\section*{Aspect-ratio lag in dry development}

\textbf{Conventions.} A metal-oxide resist film is developed by a gas that removes unexposed resist and leaves exposed lines standing. The space between two lines is a long straight trench of width $w$ and current depth $z$, with vertical walls, a flat bottom and aspect ratio $a=z/w$. In Problems 1 to 3 lengths are in units of $w$, and $x$ is the depth below the mouth, $0\le x\le a$. These premises hold throughout:

\begin{itemize}
\item The flow is molecular: inside the trench molecules collide with surfaces and not with each other.
\item The walls are inert. Each molecule that strikes a wall leaves it again from the same place, with a cosine distribution of directions. Nothing deposits.
\item Molecules enter the mouth uniformly over its width, with a cosine distribution.
\item The depth changes so slowly that the flow is steady at each depth.
\end{itemize}

The transmission probability $K$ is the probability that a molecule entering the mouth reaches the bottom before it leaves through the mouth.

\subsection*{Problem 1. Straight flights}

Find the fraction $t(x)$ of molecules leaving a wall at depth $x$ that fly straight to the mouth, the fraction $b(x)$ that fly straight to the bottom, the density $k(x,x')$ of arrivals on the opposite wall, and the fraction $F$ of entering molecules that fly straight to the bottom.

\textbf{Solution.} Project each flight onto the cross-section of the trench. Let $\theta$ be the projected angle from the surface normal and $\varphi$ the elevation out of the cross-section. The cosine law gives the probability $\pi^{-1}\cos\theta\cos^2\varphi\,d\varphi\,d\theta$. Integration over $\varphi$ from $-\pi/2$ to $\pi/2$ leaves
\begin{equation}
p(\theta)\,d\theta=\tfrac12\cos\theta\,d\theta=\tfrac12\,d(\sin\theta).
\end{equation}
A fraction is therefore half the interval of $\sin\theta$ that the target covers. From a wall at depth $x$, the mouth covers $\sin\theta$ from $x/\sqrt{1+x^2}$ to 1. Hence
\begin{equation}
t(x)=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right),\qquad b(x)=t(a-x),
\end{equation}
the second by mirror symmetry. A point $x'$ on the opposite wall lies at $\sin\theta=(x'-x)/\sqrt{1+(x'-x)^2}$, and differentiation with respect to $x'$ gives
\begin{equation}
k(x,x')=\frac{1}{2\,[1+(x-x')^2]^{3/2}} .
\end{equation}
Each molecule leaving the wall goes to one of the three targets, so
\begin{equation}
t(x)+b(x)+\int_0^a k(x,x')\,dx'=1 .
\end{equation}
A point of the mouth at distance $y$ from one wall sees the bottom with the fraction $\frac12[y/\sqrt{a^2+y^2}+(1-y)/\sqrt{a^2+(1-y)^2}]$. Both terms have the same average over the mouth, so
\begin{equation}
F=\int_0^1\frac{y\,dy}{\sqrt{a^2+y^2}}=\sqrt{1+a^2}-a .
\end{equation}

\subsection*{Problem 2. The wall equation}

Let $P(x)$ be the probability that a molecule leaving a wall at depth $x$ reaches the bottom before the mouth. Express $K$ through $P$, and reduce the problem to a function that is odd about mid-depth.

\textbf{Solution.} A molecule leaving the wall reaches the bottom directly or by way of the opposite wall:
\begin{equation}
P(x)=b(x)+\int_0^a k(x,x')P(x')\,dx' .
\end{equation}
Next comes the distribution of first wall hits. From a mouth point at distance $y$ from a wall, the fraction that strikes this wall above depth $x$ is $\frac12(1-y/\sqrt{x^2+y^2})$. Its average over $y$ is $\frac12(1-\sqrt{1+x^2}+x)$, whose derivative with respect to $x$ is $t(x)$. The two walls together receive $2t(x)\,dx$, and
\begin{equation}
K=F+2\int_0^a t(x)P(x)\,dx .
\end{equation}
Mirror symmetry turns the probability of reaching the bottom first into that of reaching the mouth first. The two add up to one, so $P(x)+P(a-x)=1$. Write $P=\frac12+q$, where $q$ is odd about $x=a/2$. With the sum rule of Problem 1 the wall equation becomes
\begin{equation}
q(x)-\int_0^a k(x,x')q(x')\,dx'=g(x),\qquad g=\tfrac12(b-t).
\end{equation}
The constant part of $P$ contributes $\int_0^a t\,dx=\frac12(1-F)$ to $K$. The odd part of $t$ is $-g$. Therefore
\begin{equation}
K=\frac{1+F}{2}-2\int_0^a g\,q\,dx .
\end{equation}

\subsection*{Problem 3. A closed upper bound for $K$}

Show that any trial function $u\neq0$ gives an upper bound for $K$, and evaluate the bound for $u=x-a/2$.

\textbf{Solution.} Write $\langle u,v\rangle=\int_0^a uv\,dx$ and define
\begin{equation}
E(u,v)=\langle u,v\rangle-\int_0^a\!\!\int_0^a u(x)\,k(x,x')\,v(x')\,dx\,dx' .
\end{equation}
This form is symmetric because $k$ is. The sum rule turns it into
\begin{equation}
E(u,u)=\frac12\int_0^a\!\!\int_0^a k\,[u(x)-u(x')]^2dx\,dx'+\int_0^a(b+t)\,u^2\,dx>0 .
\end{equation}
The equation for $q$ states that $E(q,u)=\langle g,u\rangle$ for every $u$. The Cauchy--Schwarz inequality then gives $\langle g,u\rangle^2\le E(q,q)\,E(u,u)=\langle g,q\rangle\,E(u,u)$, so that
\begin{equation}
K\le\frac{1+F}{2}-\frac{2\langle g,u\rangle^2}{E(u,u)} .
\end{equation}
For $u=x-a/2$, which is odd about mid-depth,
\begin{equation}
\langle g,u\rangle=-\int_0^a t\,u\,dx=\frac{a-\operatorname{arsinh}a}{4}.
\end{equation}
Let $S=\sqrt{1+a^2}$. The double integral in $E(u,u)$ depends on $v=|x-x'|$ alone and equals
\begin{equation}
\int_0^a\frac{(a-v)\,v^2\,dv}{2(1+v^2)^{3/2}}=\frac{a\operatorname{arsinh}a}{2}-S+1 .
\end{equation}
By mirror symmetry the remaining integral is
\begin{equation}
2\int_0^a t\,u^2dx=\frac{a^3}{12}+\frac{a^2}{4}+\frac{a^2S}{4}-\frac{S^3}{3}+S-\frac23-\frac{a\operatorname{arsinh}a}{2}.
\end{equation}
In the sum the inverse hyperbolic terms cancel, and $S^3=(1+a^2)S$ gives
\begin{equation}
E(u,u)=\frac{a^3+3a^2+4-(a^2+4)S}{12}.
\end{equation}
The bound is therefore
\begin{equation}
K\le K_1(a)=\frac{1+S-a}{2}-\frac{3\,(a-\operatorname{arsinh}a)^2}{2\,[a^3+3a^2+4-(a^2+4)S]} .
\end{equation}

\subsection*{Problem 4. Numerical test of the bound}

A model trench is 12 nm wide and 30 nm deep. Compare $K_1$ with a solution of the wall equation in which $P$ is constant on each of twenty equal bands.

\textbf{Solution.} The aspect ratio is $a=$ 2.50. Let the band height be $\delta=a/20$, number the bands $i=0,\dots,19$ from the mouth, and put $H_n=\sqrt{1+n^2\delta^2}$. Averaging the wall equation over band $i$ gives
\begin{equation}
P_i=b_i+\sum_{j=0}^{19}M_{ij}P_j,\qquad
M_{ij}=\frac{H_{i-j+1}+H_{i-j-1}-2H_{i-j}}{2\delta},
\end{equation}
because $\frac12\sqrt{1+v^2}$ has the second derivative $\frac12(1+v^2)^{-3/2}$. The averages of $t$ and $b$ are
\begin{equation}
t_i=\frac12-\frac{H_{i+1}-H_i}{2\delta},\qquad b_i=t_{19-i},
\end{equation}
and the transmission probability is $F+2\delta\sum_i t_iP_i$. The linear system yields 0.4954, and the closed formula yields $K_1=$ 0.4951. The two agree within 1 per cent. The calculations below use $K_1$ for $K$.

\subsection*{Problem 5. A reacting bottom}

A molecule that strikes the bottom reacts with probability $s$, where $0<s\le1$. Otherwise it leaves again. Assume that the molecules leaving are spread uniformly over the bottom width with a cosine distribution. Each reacted molecule removes the same amount of resist at the bottom as on an open surface, and reaction products do not react again. Find the bottom removal rate relative to an open surface exposed to the same gas.

\textbf{Solution.} Let $\Gamma_0$ be the flux per unit area that enters the mouth and strikes the open surface, and $\Gamma_b$ the mean flux that strikes the bottom. Mouth and bottom have equal areas. Of the entering flux, $K\Gamma_0$ reaches the bottom. The unreacted flux $(1-s)\Gamma_b$ starts upward under the same conditions as gas at the mouth starts downward. By mirror symmetry it escapes with probability $K$ and returns to the bottom with probability $1-K$. The steady balance is
\begin{equation}
\Gamma_b=K\Gamma_0+(1-K)(1-s)\,\Gamma_b .
\end{equation}
Since $1-(1-K)(1-s)=K+s-Ks$,
\begin{equation}
\frac{\Gamma_b}{\Gamma_0}=\frac{K}{K+s-Ks}.
\end{equation}
The removal rates are proportional to $s\Gamma_b$ and $s\Gamma_0$. The factor $s$ cancels, and the relative rate is
\begin{equation}
\rho=\frac{K}{K+s-Ks},\qquad \frac1\rho=1+s\left(\frac1K-1\right).
\end{equation}
Counting visits gives the same result. An entering molecule strikes the bottom for the $(n+1)$th time with probability $K[(1-K)(1-s)]^n$, and the geometric series over $n\ge0$ sums to $\rho$.

\subsection*{Problem 6. The highly reactive limit}

Find $\rho$ for $s$ near 1, bound it, and determine how $s$ affects the relative and the absolute bottom rate.

\textbf{Solution.} With $\varepsilon=1-s$,
\begin{equation}
\rho=\frac{K}{1-(1-K)\varepsilon}=K+K(1-K)\,\varepsilon+O(\varepsilon^2).
\end{equation}
At $s=1$ the relative rate equals the transmission probability: each molecule is consumed at its first arrival. For $s<1$ the denominator $K+s-Ks$ lies between $s$ and 1, which gives
\begin{equation}
K\le\rho\le\frac{K}{s}.
\end{equation}
The derivatives at fixed $K$ are
\begin{equation}
\frac{\partial\rho}{\partial s}=-\frac{K(1-K)}{(K+s-Ks)^2},\qquad
\frac{\partial(s\rho)}{\partial s}=\frac{K^2}{(K+s-Ks)^2}.
\end{equation}
For $0<K<1$ a more reactive gas thus removes the bottom faster in absolute terms, at fixed $\Gamma_0$, while the bottom falls further behind the open surface.

\subsection*{Problem 7. Development with a reactive radical}

A model radical developer has an assumed reaction probability $s=$ 0.95 on unexposed resist. It removes an open surface at an assumed rate $v_0=$ 0.5 nm/s. The film is 30 nm thick, and the spaces are 12 nm and 24 nm wide. Find the relative rate just before each space clears, and the clearing times.

\textbf{Solution.} The bottom recedes at $dz/dt=v_0\,\rho(z/w)$. For a film of thickness $h$, with $a_h=h/w$ and $t_0=h/v_0$, the clearing time is
\begin{equation}
t_c=\int_0^h\frac{dz}{v_0\,\rho(z/w)}
=t_0\left[1+s\left(\frac{1}{a_h}\int_0^{a_h}\frac{da}{K(a)}-1\right)\right].
\end{equation}
The open area clears after $t_0=$ 60 s. With $K_1$ in place of $K$ the results are:

\begin{center}
\begin{tabular}{lcc}
\hline
Space width & 12 nm & 24 nm\\
\hline
Aspect ratio $a_h$ at full depth & 2.50 & 1.25\\
Transmission probability $K_1$ & 0.495 & 0.640\\
Relative bottom rate $\rho$ & 0.508 & 0.652\\
Clearing time $t_c$ in s & 91.1 & 76.7\\
\hline
\end{tabular}
\end{center}

The derivative $\partial\rho/\partial K=s/(K+s-Ks)^2$ is positive, and $K\le K_1$. Within the model the tabulated rates are therefore upper bounds and the tabulated times are lower bounds.

In the narrow space $\rho$ exceeds $K_1$ by 2.59 per cent, inside the limit of 5.26 per cent set by $\rho\le K/s$. The lag is thus governed by transport through the trench. The narrow space clears 14.4 s after the wide one and 31.1 s after the open area. A common development time that clears both spaces must be at least the clearing time of the narrow one.

The clearing time $t_c$, computed with $K_1$ in place of $K$, is plotted against the space width $w$ for a film thickness of 30 nm, $s=$ 0.95 and $v_0=$ 0.5 nm/s. It falls steeply with increasing width among the narrow spaces and more slowly among the wide ones, where it approaches the open-area time of 60 s from above.

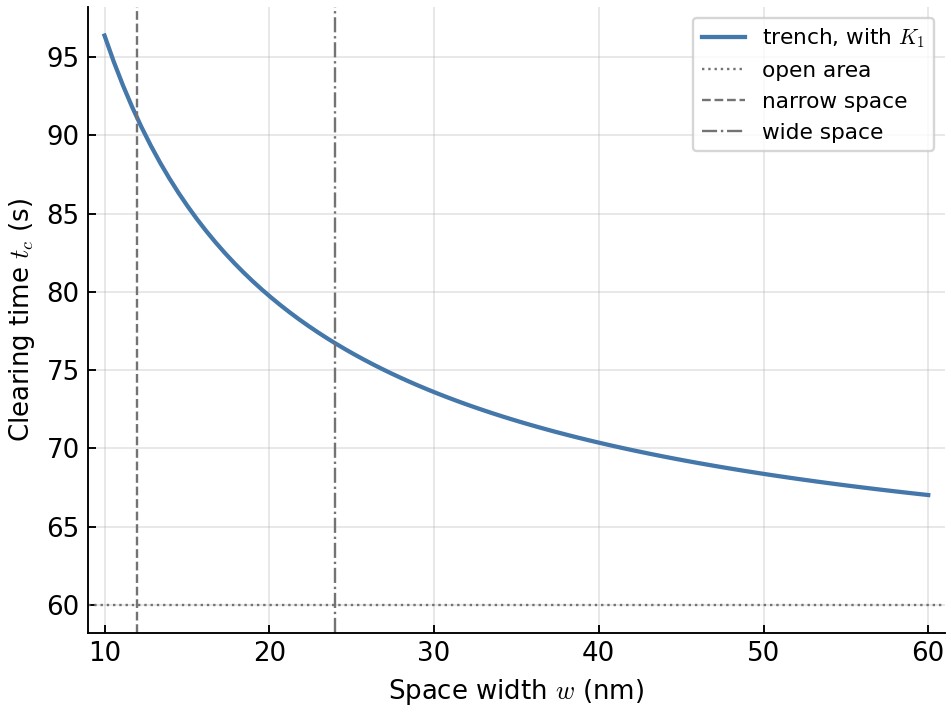

